# Heterogeneity bias of two-scan defect counts

Two scans of the same copper lines yield three counts: voids found by the first scan, voids found by the second, and voids found by both. The two-scan estimate of the void population is the product of the first two counts divided by the third. When the capture probability varies from void to void, the estimate divided by the true number converges to a ratio of moments. That ratio is derived here, together with its consequences for the undetected voids, bounds on the true number, the random scatter of the estimate, and a correction by void class.

## 1. Premises and notation

The inspected lines contain $N$ voids, numbered $i=1,\dots,N$. The number $N$ is fixed and unknown to the inspector. The premises are as follows.

1. **Closed population.** No void appears, disappears or changes between the scans.
2. **Clean records.** Every recorded detection is a void, and a void found by both scans is recognised as the same void.
3. **Heterogeneity.** Void $i$ has capture probabilities $c_{1i}$ and $c_{2i}$ in scans 1 and 2. The pairs $(c_{1i},c_{2i})$ are independent draws from one joint distribution on the unit square. Within a pair, the two members may depend on each other.
4. **Conditional independence.** Once the capture probabilities are given, all detections are independent, both between voids and between the two scans of one void.
5. **Overlap.** The mean product of the capture probabilities is positive, $E[c_1c_2]>0$.

The symbol $E$ denotes the mean over the distribution in premise 3 and, where outcomes appear, over the detections as well. The moments needed are

$$\mu_1=E[c_1],\qquad \mu_2=E[c_2],\qquad q=E[c_1c_2],\qquad C=q-\mu_1\mu_2 .$$

Here $C$ is the covariance of the two capture probabilities over the void population. Since $c_1c_2\le c_1$ and $c_1c_2\le c_2$, premise 5 gives $\mu_1\ge q>0$ and $\mu_2\ge q>0$, so every division below is allowed.

Let $X_{1i}=1$ if scan 1 finds void $i$ and $X_{1i}=0$ if it does not, and define $X_{2i}$ likewise for scan 2. The counts are

$$n_1=\sum_{i=1}^N X_{1i},\qquad n_2=\sum_{i=1}^N X_{2i},\qquad m=\sum_{i=1}^N X_{1i}X_{2i},$$

and the two-scan estimate is

$$\hat N=\frac{n_1n_2}{m}\qquad (m>0).$$

The reasoning behind the estimate is that $m/n_2$, the fraction of scan 2's voids that scan 1 also found, stands in for the fraction $n_1/N$ of all voids that scan 1 found. Setting the two fractions equal and solving for $N$ gives $\hat N$.

## 2. Outcomes of a single void

The index $i$ is dropped for one void. Given its capture probabilities, the mean of $X_1$ is $c_1$. Averaging over the population gives

$$E[X_1]=E[c_1]=\mu_1,\qquad E[X_2]=E[c_2]=\mu_2 .$$

The product $X_1X_2$ equals 1 when both scans find the void. By premise 4 this has probability $c_1c_2$ once the capture probabilities are given, so

$$E[X_1X_2]=E[c_1c_2]=q .$$

The covariance of the outcomes is therefore

$$E[X_1X_2]-E[X_1]E[X_2]=q-\mu_1\mu_2=C .$$

The scans are independent for each void with given capture probabilities, yet their outcomes are correlated over the population whenever $C\ne0$. If $C>0$, a void found by scan 2 is more likely than an average void to be found by scan 1, because

$$P(X_1=1\mid X_2=1)=\frac{q}{\mu_2}=\mu_1+\frac{C}{\mu_2}.$$

The fraction $m/n_2$ then overstates the fraction of all voids that scan 1 finds, which is the origin of the bias.

## 3. Limit of the estimate

By premises 3 and 4 the outcome pairs $(X_{1i},X_{2i})$ are independent and identically distributed over $i$. Their components and products are bounded, so the strong law of large numbers applies to each count. As $N\to\infty$ with the joint distribution held fixed,

$$\frac{n_1}{N}\to\mu_1,\qquad \frac{n_2}{N}\to\mu_2,\qquad \frac mN\to q$$

with probability one. Because $q>0$, the count $m$ is positive for all sufficiently large $N$ with probability one, and the estimate is then defined. Dividing numerator and denominator by $N^2$ gives

$$\frac{\hat N}{N}=\frac{(n_1/N)(n_2/N)}{m/N}.$$

The right side is a continuous function of the three fractions near $(\mu_1,\mu_2,q)$. Hence, with probability one,

$$\boxed{\;\frac{\hat N}{N}\;\to\; r=\frac{E[c_1]\,E[c_2]}{E[c_1c_2]}=\frac{\mu_1\mu_2}{q}\;}$$

The statement concerns the ratio $\hat N/N$. It is not a statement about the mean of $\hat N$ at fixed $N$: the event $m=0$ has probability $(1-q)^N$, which is positive for $q<1$, and on that event $\hat N$ is undefined.

## 4. Sign of the bias

Inserting $q=\mu_1\mu_2+C$ gives

$$r=\frac{1}{1+C/(\mu_1\mu_2)},\qquad r-1=-\frac{C}{q}.$$

Since $q>0$, the sign of the bias is opposite to the sign of the covariance:

- If $C>0$, then $r<1$ and the population is underestimated in the limit.
- If $C=0$, then $r=1$ and the estimate is consistent.
- If $C<0$, then $r>1$ and the population is overestimated in the limit.

Variation of the capture probabilities alone does not produce a bias. If $c_1$ has the same value for every void, then $C=0$ for any distribution of $c_2$. One scan that captures all voids with equal probability is thus enough for consistency under the stated premises.

Surface and buried voids show how both signs arise. Let a void be a surface void with probability $f$ and a buried void with probability $1-f$. Let scan $k$ capture every surface void with probability $a_k$ and every buried void with probability $b_k$. Then

$$\mu_k=fa_k+(1-f)b_k,\qquad q=fa_1a_2+(1-f)b_1b_2 .$$

Expanding the product of the means and subtracting it from $q$ gives

$$\begin{aligned}
C&=f(1-f)a_1a_2+f(1-f)b_1b_2-f(1-f)(a_1b_2+b_1a_2)\\
&=f(1-f)(a_1-b_1)(a_2-b_2).
\end{aligned}$$

For $0<f<1$, two scans that both favour surface voids have $C>0$ and give an underestimate. If one scan favours surface voids and the other favours buried voids, then $C<0$ and the estimate is too high.

## 5. Repeated identical scans

Two scans are called identical here if each void has the same capture probability in both, $c_1=c_2=c$. Their outcomes may still differ, because the detections are independent once $c$ is given. Write $\mu=E[c]$ and let $\sigma^2=E[c^2]-\mu^2$ be the variance of $c$ over the population. The coefficient of variation is $\mathrm{CV}=\sigma/\mu$. Then

$$q=E[c^2]=\mu^2+\sigma^2=\mu^2(1+\mathrm{CV}^2),$$

and the limit of Section 3 becomes

$$\boxed{\;\frac{\hat N}{N}\to r=\frac{\mu^2}{E[c^2]}=\frac{1}{1+\mathrm{CV}^2}\;}$$

The covariance is now a variance, $C=\sigma^2\ge0$, so identical scans cannot give an overestimate in the limit. They give an underestimate whenever $c$ varies over the population, and $r=1$ when it does not.

For the two void classes with $a_1=a_2=a$ and $b_1=b_2=b$, the result of Section 4 gives

$$\mathrm{CV}^2=\frac{f(1-f)(a-b)^2}{[fa+(1-f)b]^2}.$$

An extreme case occurs when the outcome is fixed by the void itself, so that $c$ is either 0 or 1. Then $c^2=c$, hence $q=\mu$ and $r=\mu$. The second scan finds the same voids as the first, $m=n_1=n_2$, and the estimate $\hat N=n_1$ contains no allowance for undetected voids.

## 6. Bounds on the true number

For identical scans, $r\le1$ makes the estimate a lower bound on the population in the limit. An upper bound follows if the capture probability is known to lie in an interval $b\le c\le a$ with $0<b\le a\le1$. For every void

$$(a-c)(c-b)\ge0,\qquad\text{so}\qquad c^2\le(a+b)c-ab .$$

Taking the mean gives $q\le(a+b)\mu-ab$. The right side is positive because $q$ is positive, and therefore

$$r=\frac{\mu^2}{q}\ge\frac{\mu^2}{(a+b)\mu-ab}.$$

The square $[(a+b)\mu-2ab]^2$ is not negative. Written out, this means

$$(a+b)^2\mu^2\ge4ab\,[(a+b)\mu-ab].$$

Division by the positive quantity $(a+b)^2[(a+b)\mu-ab]$ yields

$$\frac{4ab}{(a+b)^2}\le r\le1 .$$

Let $N_*=rN$ denote the limiting value of the estimate on the scale of the population. The bounds on $r$ turn into bounds on $N$:

$$N_*\le N\le\frac{(a+b)^2}{4ab}\,N_* .$$

The lower limit on $r$ is attained, so it cannot be improved without further premises. Equality in the first step requires that $c$ take the values $a$ and $b$ alone. Equality in the second requires $\mu=2ab/(a+b)$. For $a>b$, two classes meet both conditions when $fa+(1-f)b=2ab/(a+b)$, which gives $f=b/(a+b)$.

The upper bound grows without limit as $b\to0$. This reflects a lack of information in the counts. Adding any number of voids with $c=0$ to a given population changes none of $n_1$, $n_2$ and $m$. Without a positive lower limit on the capture probability, the three counts therefore cannot bound the population from above.

## 7. The hidden population

The number of distinct voids found by at least one scan is $D=n_1+n_2-m$, since voids found twice must be counted once. The hidden population is $H=N-D$, and its two-scan estimate is

$$\hat H=\hat N-D=\frac{n_1n_2-n_1m-n_2m+m^2}{m}=\frac{(n_1-m)(n_2-m)}{m}.$$

The count $D$ is known without error under premises 1 and 2, so the errors of the two estimates coincide:

$$\hat H-H=\hat N-N .$$

In the limit, the hidden fraction of the population is

$$\frac HN\to\eta=E[(1-c_1)(1-c_2)]=1-\mu_1-\mu_2+q .$$

Dividing the common error by $N$ and using Section 4 gives

$$\frac{\hat H-H}{N}\to-\frac Cq .$$

For $\eta>0$ the relative error of the hidden population is therefore

$$\frac{\hat H-H}{H}\to-\frac{C}{q\,\eta}.$$

The probability that at least one scan finds a void is $1-\eta$, and it is at least $q>0$. Hence $\eta<1$. Whenever $C\neq0$, the relative error of the hidden population is larger in magnitude than that of the total, by the factor $1/\eta$. For identical scans with varying $c$, both errors are negative.

## 8. Bias compared with random scatter

The scatter of $\hat N$ follows from a linear expansion. Write the deviations of the three fractions from their limits as

$$\delta_1=\frac{n_1}N-\mu_1,\qquad \delta_2=\frac{n_2}N-\mu_2,\qquad \delta_m=\frac mN-q .$$

The function $uv/w$ has the partial derivatives $v/w$, $u/w$ and $-uv/w^2$. At $(\mu_1,\mu_2,q)$ these equal $r/\mu_1$, $r/\mu_2$ and $-r/q$, so

$$\frac{\hat N}N=r+r\left(\frac{\delta_1}{\mu_1}+\frac{\delta_2}{\mu_2}-\frac{\delta_m}{q}\right)+R_N ,$$

where the remainder $R_N$ is of second order in the deviations. Define for each void

$$U_i=\frac{X_{1i}}{\mu_1}+\frac{X_{2i}}{\mu_2}-\frac{X_{1i}X_{2i}}{q},\qquad E[U_i]=1+1-1=1 .$$

The bracket in the expansion is the average of $U_i-1$ over the $N$ voids. To find the variance of $U$, use $X_1^2=X_1$ and $X_2^2=X_2$. The three squares contribute $1/\mu_1$, $1/\mu_2$ and $1/q$. The cross terms contribute $2q/(\mu_1\mu_2)$, $-2/\mu_1$ and $-2/\mu_2$. Adding these and subtracting $E[U]^2=1$ gives

$$V=\frac1q-\frac1{\mu_1}-\frac1{\mu_2}+\frac2r-1 .$$

By the central limit theorem, $\sqrt N$ times the average of $U_i-1$ converges in distribution to a normal variable with mean zero and variance $V$. Each deviation is of order $1/\sqrt N$ in probability, so $R_N$ is of order $1/N$ and $\sqrt N\,R_N\to0$ in probability. Consequently

$$\sqrt N\left(\frac{\hat N}N-r\right)\to\text{normal}(0,\;r^2V)\quad\text{in distribution.}$$

On the scale of the population, the bias is $N(r-1)$ and the standard deviation of the limiting normal law is

$$s=r\sqrt{NV}.$$

For $r\ne1$ the bias grows in proportion to $N$, while $s$ grows in proportion to $\sqrt N$. Inspecting a larger area with the same capture distribution reduces the relative scatter and leaves the relative bias in place.

For homogeneous capture, with $c_1=\mu_1$ and $c_2=\mu_2$ for every void, one has $q=\mu_1\mu_2$ and $r=1$. The variance then reduces to

$$V=\frac{(1-\mu_1)(1-\mu_2)}{\mu_1\mu_2},$$

which vanishes if either scan finds every void.

## 9. Estimation by void class

Suppose the class $g$ of every detected void can be identified. Let a void belong to class $g$ with probability $f_g>0$, and let $\mu_{1g}$, $\mu_{2g}$ and $q_g>0$ be the moments within that class. The class counts obey

$$\frac{n_{1g}}N\to f_g\mu_{1g},\qquad \frac{n_{2g}}N\to f_g\mu_{2g},\qquad \frac{m_g}N\to f_gq_g .$$

For a finite number of classes, the sum of the class estimates therefore satisfies

$$\frac1N\sum_g\frac{n_{1g}n_{2g}}{m_g}\to\sum_g f_g\,\frac{\mu_{1g}\mu_{2g}}{q_g}.$$

If the capture probabilities are uncorrelated within each class, every quotient on the right equals 1. The sum is then $\sum_gf_g=1$, and the class-wise estimate is consistent. This holds in particular when all voids of a class share the same capture probabilities. The classes may differ from each other by any amount, provided that $q_g>0$ in each.

## 10. Illustration: surface and buried voids in copper lines

Consider a model population of $N=$ 2000 voids in copper lines, inspected by two identical scans. The assumed probability that a void lies at the surface is $f=$ 0.4; otherwise it is buried. The assumed capture probabilities are $a=$ 0.9 for a surface void and $b=$ 0.3 for a buried void. All numbers below are results of this model, with the counts set to their expected values.

The moments are $\mu=fa+(1-f)b=$ 0.540 and $q=fa^2+(1-f)b^2=$ 0.378. The squared coefficient of variation is $\mathrm{CV}^2=$ 0.296, and the limiting ratio is $r=1/(1+\mathrm{CV}^2)=$ 0.771.

Each scan finds $N\mu=$ 1080 voids, and $Nq=$ 756 voids are found by both. The population and its hidden part follow from the counts:

| Quantity | True value | Two-scan estimate |
|---|---:|---:|
| All voids | 2000 | 1543 |
| Distinct voids found | 1404 | 1404 |
| Hidden voids | 596 | 139 |

The shortfall is 457 voids in both the total and the hidden population. The estimate retains a fraction 0.771 of the total, but a fraction 0.233 of the hidden voids. The standard deviation from Section 8 is $s=$ 25.2 voids, so the shortfall amounts to 18.1 standard deviations.

How much of the total and of the hidden population does the two-scan estimate retain when buried voids are easier or harder to detect? The plot shows both fractions against $b$, with $f=$ 0.4 and $a=$ 0.9 held fixed and the counts at their expected values. Both reach 1 when $b=a$, but for every smaller $b$ the estimate retains a smaller fraction of the hidden voids than of the total.

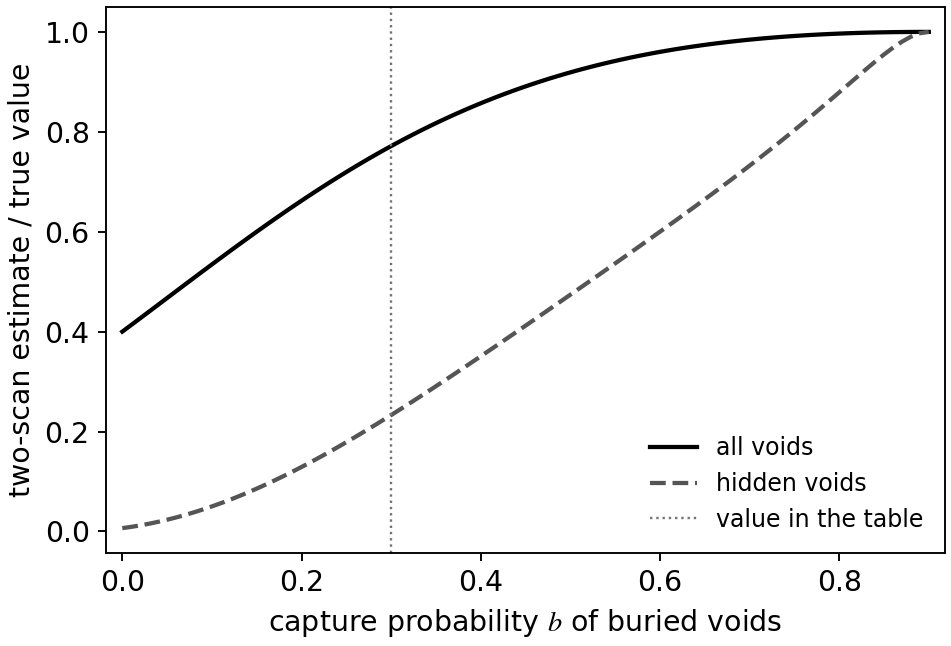

If the inspector knows that every capture probability lies between $b$ and $a$, Section 6 places the population between 1543 and 2057 voids. The true number lies inside this interval.

If each detected void can be classified as surface or buried, the counts separate:

| Class | Found per scan | Found by both | Class estimate |
|---|---:|---:|---:|
| Surface | 720 | 648 | 800 |
| Buried | 360 | 108 | 1200 |

The class estimates add up to 2000 voids, which is the true population. The same detections that gave an underestimate when pooled thus give the correct total when the two capture probabilities are kept apart.